Steady oxide layer and rate ceiling in plasma-assisted polishing of silicon carbide

A water-vapour plasma oxidises a silicon carbide wafer while ceria abrades the oxide. The model below has two oxidant concentrations and one thickness. It gives the steady oxide thickness, the largest removal rate and the relaxation time in closed form.

Premises and symbols

x is the oxide thickness, with x ≥ 0. C₀ is the oxidant concentration in the oxide that would be in equilibrium with the plasma. C₁ is the concentration just inside the outer face, and C₂ is the concentration at the carbide interface. One oxidant species carries the growth, and the escape of reaction products adds no resistance.

The oxidant flux F, in molecules per area and time, passes through three steps in series:

entry from the plasma: F = g (C₀ − C₁)
diffusion through the oxide: F = D (C₁ − C₂)/x
reaction at the carbide: F = k C₂

The three fluxes are taken as equal at each instant (quasi-steady transport). Forming a unit volume of oxide consumes N oxidant molecules, so the oxide grows at the rate F/N.

The ceria can remove oxide at a thickness rate w, independent of x, and it removes no carbide. While x > 0 the full rate w is realised. On a bare surface, removal cannot exceed the rate at which oxide forms.

From two concentrations to one growth law

The three concentration drops are F/g, Fx/D and F/k. Their sum is C₀, so

F = C₀ / (1/g + 1/k + x/D).

Dividing by N and multiplying numerator and denominator by 2D gives

growth rate = B/(A + 2x), with A = 2D (1/g + 1/k) and B = 2D C₀/N.

With abrasion, for x > 0,

dx/dt = B/(A + 2x) − w.

Steady layer and ceiling

Setting dx/dt = 0 gives A + 2x = B/w, hence

xₛ = (B/w − A)/2.

This is positive if and only if w < B/A. At w = B/A the steady thickness is zero. For w > B/A, dx/dt is negative at every x > 0, because the growth rate never exceeds B/A.

Let r be the carbide thickness consumed per unit thickness of oxide formed. The long-time carbide removal rate is then

r w for w ≤ B/A, and r B/A for w > B/A.

In the second case the surface is bare and each bit of oxide is removed as it forms. More abrasion no longer raises the rate.

In the original parameters,

B/A = (C₀/N) / (1/g + 1/k).

D has cancelled: diffusion through the oxide sets the layer thickness but not the ceiling.

Relaxation in closed form

For w < B/A, measure the departure from the steady state by

y = (A + 2x) w/B − 1.

Then x − xₛ = (B/2w) y, and the growth law becomes

dy/dt = −(1/τ) y/(1 + y), with τ = B/(2w²).

For |y| ≪ 1 this reduces to dy/dt = −y/τ, so small departures decay exponentially with time constant τ. For any size of departure, separate the variables:

(1 + 1/y) dy = −dt/τ
y exp(y) = y₀ exp(y₀ − t/τ)
y(t) = W(y₀ exp(y₀ − t/τ)).

Here y₀ is the value at t = 0 and W is the principal branch of the Lambert function, defined by W(z) exp(W(z)) = z. The principal branch applies because A + 2x > 0 means y > −1. Since dy/dt has the sign opposite to y, every starting thickness x ≥ 0 leads monotonically to xₛ.

The time τ does not contain A, so at fixed w, D, C₀ and N it does not depend on g or k. As w rises to B/A, τ falls to the finite value A²/(2B).

Numbers for a model wafer

All material parameters here are assumed, so the results belong to the model:

D = 10⁴ nm²/s (assumed)
k = 500 nm/s (assumed)
g = 2000 nm/s (assumed)
C₀ = 6 × 10¹⁸ cm⁻³ (assumed)
N = 6 × 10²² cm⁻³ (assumed)
r = 0.46 (assumed)

They give A = 50 nm, B = 2 nm²/s and B/A = 0.0400 nm/s. The ceiling on carbide removal is r B/A = 0.0184 nm/s.

Three abrasion rates below the ceiling give:

w (nm/s) | xₛ (nm) | τ (s) | carbide rate r w (nm/s)
0.01 | 75 | 10000 | 0.00460
0.02 | 25 | 2500 | 0.00920
0.03 | 8.33 | 1110 | 0.0138

Faster abrasion leaves a thinner layer that settles sooner. At the ceiling itself, τ would be 625 s.

Comparison with the general statement

The general statement uses A, B and w. The concentrations provide a separate route to the same thickness. In the steady state F = N w, so

C₁ = C₀ − N w/g
C₂ = N w/k
xₛ = D (C₁ − C₂)/(N w).

For w = 0.02 nm/s these give C₁ = 5.40 × 10¹⁸ cm⁻³ and C₂ = 2.40 × 10¹⁸ cm⁻³. The thickness is then 25 nm, in agreement with (B/w − A)/2 = 25 nm.

This route also shows what happens at the ceiling. A positive thickness needs C₁ > C₂, which means N w (1/g + 1/k) < C₀. That is the condition w < B/A. At equality, entry and reaction use up the whole concentration difference C₀, and none is left to drive diffusion through a layer.

Doubling or halving D from the model value of 10⁴ nm²/s doubles or halves the steady thickness at each w below the ceiling, yet all three curves reach zero at the same w = B/A = 0.0400 nm/s. The plot shows xₛ against w with k = 500 nm/s, g = 2000 nm/s, C₀ = 6 × 10¹⁸ cm⁻³ and N = 6 × 10²² cm⁻³ held fixed. Beyond the ceiling the surface is bare, and the thickness is drawn as zero.

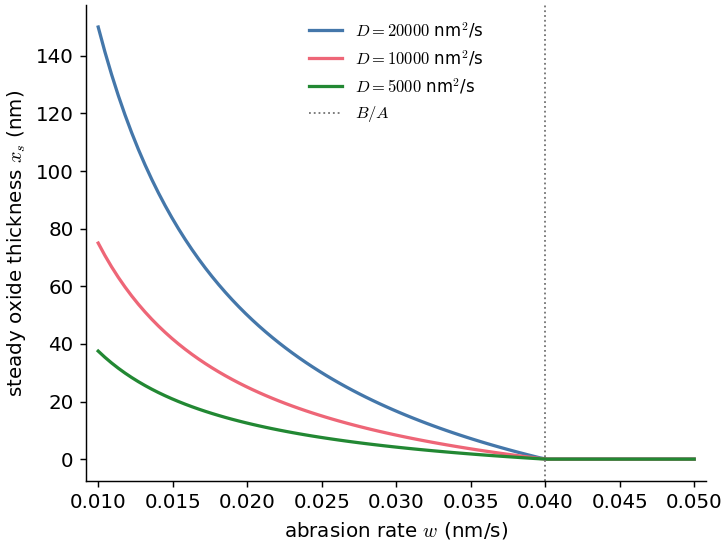

Starting from a bare surface

A bare start has y₀ = wA/B − 1. For w = 0.02 nm/s this is −0.500. After one time τ the closed solution gives a thickness of 18.7 nm. Extending the small-departure law to this start would give xₛ (1 − 1/e) = 15.8 nm. The full solution is ahead because the instantaneous relaxation rate is 1/[τ(1 + y)], which exceeds 1/τ when y is negative.

Crossing the ceiling

Now raise the abrasion rate from 0.02 to 0.05 nm/s, starting with the steady layer of 25 nm. The new rate exceeds B/A. The equation for y still holds while oxide remains, with the new w in both y and τ. The layer disappears when y reaches y_b = wA/B − 1, which is now positive. Integrating from y₀ to y_b gives

t_strip = τ [y₀ − y_b + ln(y₀/y_b)].

With τ = 400 s, y₀ = 1.50 and y_b = 0.250, the layer is gone after 1220 s. During stripping the carbide recedes at r B/(A + 2x), which rises as the oxide thins. Once the surface is bare, the recession rate stays at r B/A = 0.0184 nm/s.

Summary of the result

Under the stated premises, a steady layer xₛ = (B/w − A)/2 of positive thickness exists if and only if w < B/A. Small departures from it relax with time constant B/(2w²). The carbide removal rate cannot be held above r B/A by stronger abrasion; at fixed r, raising this ceiling requires a larger C₀/N or a smaller 1/g + 1/k.